\section{Diffusive filtering of oxygen striations: a model with two waves}
\label{app:filter}

An oxygen oscillation in a silicon melt reaches the growing crystal through the solute layer in front of the interface. Two diffusion waves, one running towards the interface and one reflected from it, suffice to find the amplitude that the crystal records. The two-wave model is solved first, then evaluated for a slow melt oscillation, and finally compared with the problem that keeps the growth velocity and with a chain of discrete sites.

\subsection{Premises and notation}

The interface is planar and lies at $z=0$; the melt occupies $z>0$. In the frame of the interface, melt and crystal both move towards $-z$ at the constant growth velocity $v$, with equal densities. Oxygen diffuses in the layer $0<z<d$ with constant diffusivity $D$, without sources or sinks. Beyond $z=d$ the melt is mixed, so that its concentration is imposed at the layer edge:
\begin{equation}
C(d,t)=C_m+A\cos\omega t ,\qquad \omega=\frac{2\pi}{T}.
\label{eq:drive}
\end{equation}
The segregation coefficient $k_0$ is the ratio of the oxygen concentrations per volume in crystal and melt at the interface. Diffusion in the solid is left out.

Inside the layer the balance of oxygen reads
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial z^2}+v\frac{\partial C}{\partial z}.
\label{eq:transport}
\end{equation}
At the interface the flux in the melt, $-D\,\partial C/\partial z-vC$, equals the flux in the crystal, $-vk_0C$. Hence
\begin{equation}
D\frac{\partial C}{\partial z}+v(1-k_0)C=0\qquad (z=0).
\label{eq:interface}
\end{equation}
For $k_0=1$ the slope at the interface vanishes. The mean concentration is then uniform and equal to $C_m$, and the crystal takes up the interface concentration unchanged.

With $y=z/d$, the oscillating state is written as
\begin{equation}
C=C_m+\mathrm{Re}\left[A\,u(y)\,e^{i\omega t}\right],\qquad u(1)=1 .
\end{equation}
Two dimensionless numbers remain,
\begin{equation}
q=d\sqrt{\frac{\omega}{2D}},\qquad P=\frac{vd}{D},
\label{eq:numbers}
\end{equation}
and Eqs.~(\ref{eq:transport}) and (\ref{eq:interface}) become
\begin{equation}
u''+P\,u'=2iq^2u,\qquad u'(0)=0 .
\label{eq:full}
\end{equation}
The complex transfer factor is $H=u(0)$. Its modulus $G=|H|$ is the ratio of the oscillation amplitude in the crystal to that in the mixed melt.

\subsection{Two waves}

The condition $vd/D\ll1$ is taken as the limit $P\to0$ at fixed $q$. Equation~(\ref{eq:full}) then reduces to $u''=\kappa^2u$ with $\kappa=(1+i)q$, because $(1+i)^2=2i$. Two exponentials span its solutions:
\begin{equation}
u(y)=a\,e^{\kappa y}+b\,e^{-\kappa y}.
\label{eq:waves}
\end{equation}
Together with $e^{i\omega t}$, the first term has the phase $\omega t+qy$. It runs towards the interface and decays on the way. The second term runs back into the melt and decays in that direction. Neither wave alone can satisfy the interface condition, since its slope at $y=0$ is $\pm\kappa$ times its nonzero value there. Two is therefore the smallest number of waves.

The two boundary conditions give
\begin{equation}
\begin{pmatrix}\kappa&-\kappa\\ e^{\kappa}&e^{-\kappa}\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}
=\begin{pmatrix}0\\ 1\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The first row requires $a=b$: the interface reflects the wave with equal amplitude and without a change of sign. The second row then gives $a=1/(2\cosh\kappa)$, so that
\begin{equation}
H=a+b=\frac{1}{\cosh[(1+i)q]} .
\label{eq:H}
\end{equation}
For the modulus, $\cosh(q+iq)=\cosh q\cos q+i\sinh q\sin q$ leads to
\begin{equation}
|\cosh(q+iq)|^2=\sinh^2q+\cos^2q=\frac{\cosh2q+\cos2q}{2}.
\end{equation}
The amplitude factor is
\begin{equation}
G(q)=\left[\frac{2}{\cosh2q+\cos2q}\right]^{1/2}.
\label{eq:G}
\end{equation}

The derivative of $\cosh2q+\cos2q$ is $2(\sinh2q-\sin2q)$, which is positive for $q>0$. The factor $G$ therefore falls steadily from 1 as $q$ grows. At fixed $d$ and $D$, a slower oscillation passes with a larger amplitude. The two limits are
\begin{equation}
G=1-\frac{q^4}{3}+\dots\quad(q\to0),\qquad
G\to2e^{-q}\quad(q\to\infty).
\label{eq:limits}
\end{equation}
The factor 2 in the second limit comes from the reflection: incoming and reflected wave contribute equally at the interface.

Writing $H=Ge^{-i\varphi}$ gives the phase lag
\begin{equation}
\tan\varphi=\tanh q\,\tan q ,\qquad 0<\varphi<\frac{\pi}{2}\ \ \mathrm{for}\ \ 0<q<\frac{\pi}{2}.
\label{eq:phase}
\end{equation}
For $q\to0$ the lag tends to $q^2$, and the time delay $\varphi/\omega$ tends to $d^2/(2D)$.

\subsection{A melt oscillation with a period of 60 s}

The model system has an assumed diffusivity $D=0.05$ mm$^2$/s, an assumed layer thickness $d=1$ mm and an assumed growth velocity $v=0.005$ mm/s. For $T=60$ s, Eq.~(\ref{eq:numbers}) gives $q=1.02$ and $P=0.1$. Equation~(\ref{eq:G}) gives
\begin{equation}
G=0.758 .
\end{equation}
If the melt oscillates with an assumed relative amplitude $A/C_m=5$\,\%, the crystal contains striations with a relative amplitude of 3.79\,\%.

The phase lag is $\varphi=0.902$ rad, equivalent to a delay of 8.61 s. The limiting delay $d^2/(2D)$ is 10 s. Let $x=vt$ mark the position in the crystal that solidifies at time $t$. The recorded profile is
\begin{equation}
C_s(x)=C_m+AG\cos\left(\frac{2\pi x}{vT}-\varphi\right).
\end{equation}
Its spacing is $vT=0.300$ mm, and its maxima are displaced by $v\varphi/\omega=0.0431$ mm from the positions that solidify at the maxima of the melt concentration. The layer changes the amplitude and position of the striations and leaves their spacing unchanged.

The period at which half the amplitude passes follows from $\cosh2q+\cos2q=8$. Its positive root is $q_{1/2}=1.44$, and Eq.~(\ref{eq:numbers}) gives
\begin{equation}
T_{1/2}=\frac{\pi d^2}{D\,q_{1/2}^2}=30.2\ \mathrm{s}.
\end{equation}
The period of 60 s is longer, so more than half of the amplitude reaches the crystal.

Setting $G=1/2$ in Eq.~(\ref{eq:G}) to find $T_{1/2}$ corresponds to the crossing of the curve with the horizontal line in the plot of $G$ against the period $T$, drawn for fixed $D=0.05$ mm$^2$/s and $d=1$ mm. The curve rises steadily with the period, from strong damping of fast oscillations to almost full transmission of slow ones.

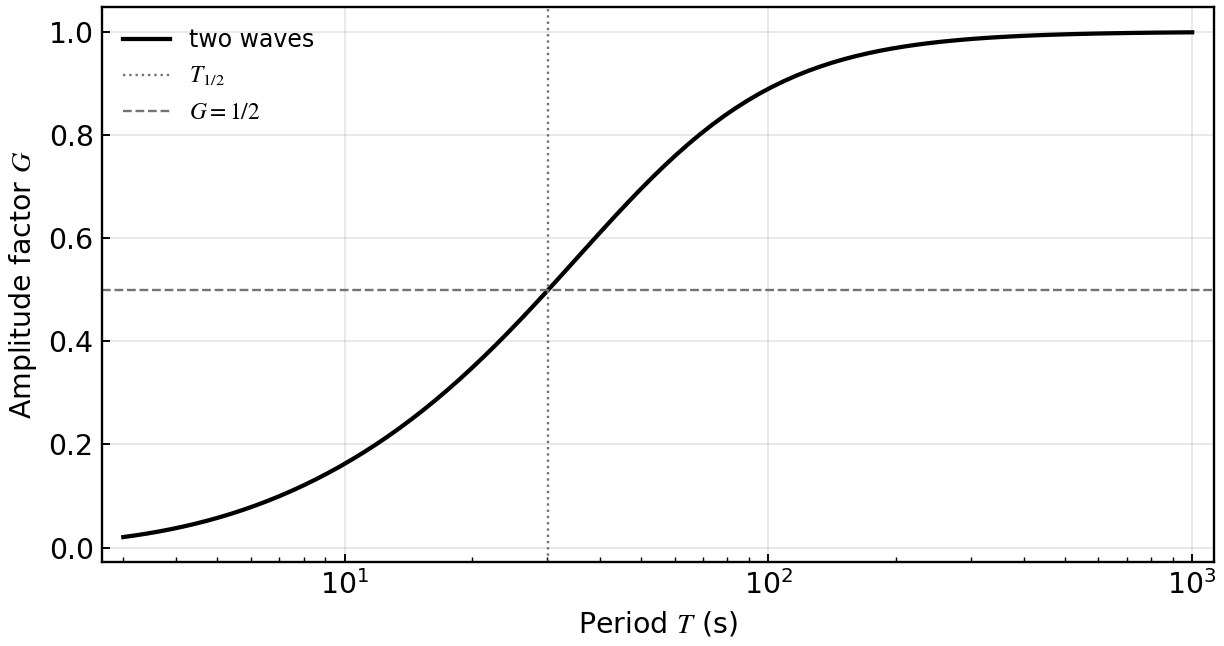

\subsection{Comparison with finite growth velocity}

The full problem in Eq.~(\ref{eq:full}) also has two exponential solutions. Their exponents are $m_\pm y$, with
\begin{equation}
m_\pm=-\frac{P}{2}\pm s,\qquad s=\sqrt{\frac{P^2}{4}+2iq^2}.
\end{equation}
Zero slope at $y=0$ makes the two amplitudes proportional to $-m_-$ and $m_+$. Normalization at $y=1$ then gives
\begin{equation}
H_P=\frac{m_+-m_-}{m_+e^{m_-}-m_-e^{m_+}}
=\frac{e^{P/2}}{\cosh s+\dfrac{P}{2}\,\dfrac{\sinh s}{s}} .
\label{eq:HP}
\end{equation}
For $P\to0$ one has $s\to\kappa$, and Eq.~(\ref{eq:HP}) becomes Eq.~(\ref{eq:H}). The two-wave model is thus the stated limit of the full problem for every fixed $q$.

The first correction follows by expanding Eq.~(\ref{eq:HP}) in $P$. Since $s^2$ changes at order $P^2$, the linear term is
\begin{equation}
H_P=H\left[1+\frac{P}{2}\left(1-\frac{\tanh\kappa}{\kappa}\right)+\dots\right],
\end{equation}
and the modulus becomes
\begin{equation}
|H_P|=G\left[1+\frac{P}{2}\left(1-\frac{\sinh2q+\sin2q}{2q(\cosh2q+\cos2q)}\right)+\dots\right].
\label{eq:correction}
\end{equation}
For the period of 60 s the linear formula gives $|H_P|=0.7713$, and Eq.~(\ref{eq:HP}) gives 0.7710. The latter exceeds $G$ by 1.7\,\%. Table~\ref{tab:periods} repeats the comparison for two further periods with the same assumed $D$, $d$ and $v$.

\begin{table}[h]
\caption{Amplitude factor without and with the growth velocity in the transport equation.}
\label{tab:periods}
\begin{tabular}{cccc}
\hline
$T$ (s) & $q$ & $G$, Eq.~(\ref{eq:G}) & $|H_P|$, Eq.~(\ref{eq:HP})\\
\hline
6 & 3.24 & 0.07852 & 0.08190\\
60 & 1.02 & 0.7584 & 0.7710\\
600 & 0.324 & 0.9964 & 0.9966\\
\hline
\end{tabular}
\end{table}

In each row the growth velocity raises the transmitted amplitude. The ordering with period is the same in both columns: the slowest of the three oscillations passes with the largest amplitude.

\subsection{Comparison with a chain of sites}

A chain of sites approaches the same result without using the waves. Divide the layer into $N$ intervals of length $h=d/N$, with concentrations $u_j$ at $z=jh$ and $u_N=1$. Set $P=0$. An inner site stores oxygen over the length $h$, and the interface site over $h/2$. Their balances are
\begin{equation}
i\omega h\,u_j=\frac{D}{h}(u_{j+1}-2u_j+u_{j-1}),\qquad
i\omega\frac{h}{2}\,u_0=\frac{D}{h}(u_1-u_0).
\end{equation}
With $X=1+iq^2/N^2$ they become $u_{j+1}=2Xu_j-u_{j-1}$ and $u_1=Xu_0$. This is the recursion of the Chebyshev polynomials $T_j(X)$ of the first kind, so that $u_j=T_j(X)u_0$ and
\begin{equation}
H_N=\frac{1}{T_N(1+iq^2/N^2)} .
\label{eq:chain}
\end{equation}

A single free site, $N=1$, gives $|H_1|=(1+q^4)^{-1/2}=1-q^4/2+\dots$. Comparison with Eq.~(\ref{eq:limits}) shows that it has the wrong coefficient of $q^4$. One storage site therefore filters the oscillation, but does not reproduce Eq.~(\ref{eq:G}).

For larger $N$, the identity $T_N(\cosh\theta)=\cosh N\theta$ applies with $\cosh\theta=X$. Since $\cosh\theta-1=2\sinh^2(\theta/2)$,
\begin{equation}
N\theta=2N\,\mathrm{arsinh}\frac{\kappa}{2N}
=\kappa-\frac{\kappa^3}{24N^2}+\dots
\end{equation}
Inserting this in $H_N=1/\cosh N\theta$ yields
\begin{equation}
H_N=H\left[1+\frac{\kappa^3\tanh\kappa}{24N^2}+\dots\right].
\label{eq:chainerror}
\end{equation}
The chain converges to the two-wave result, with a leading deviation proportional to $1/N^2$. For $T=60$ s the amplitude factors are those of Table~\ref{tab:chain}.

\begin{table}[h]
\caption{Amplitude factor of the chain and of the two-wave model.}
\label{tab:chain}
\begin{tabular}{lc}
\hline
Model & Amplitude factor\\
\hline
Chain, $N=1$ & 0.6906\\
Chain, $N=2$ & 0.7370\\
Chain, $N=4$ & 0.7527\\
Chain, $N=8$ & 0.7570\\
Two waves & 0.7584\\
\hline
\end{tabular}
\end{table}

The two waves replace the limit of infinitely many sites because their shape already solves the diffusion equation at the driving frequency. The boundary conditions then fix two coefficients, and Eq.~(\ref{eq:G}) follows for every $q$ under the premises $k_0=1$ and $P\to0$.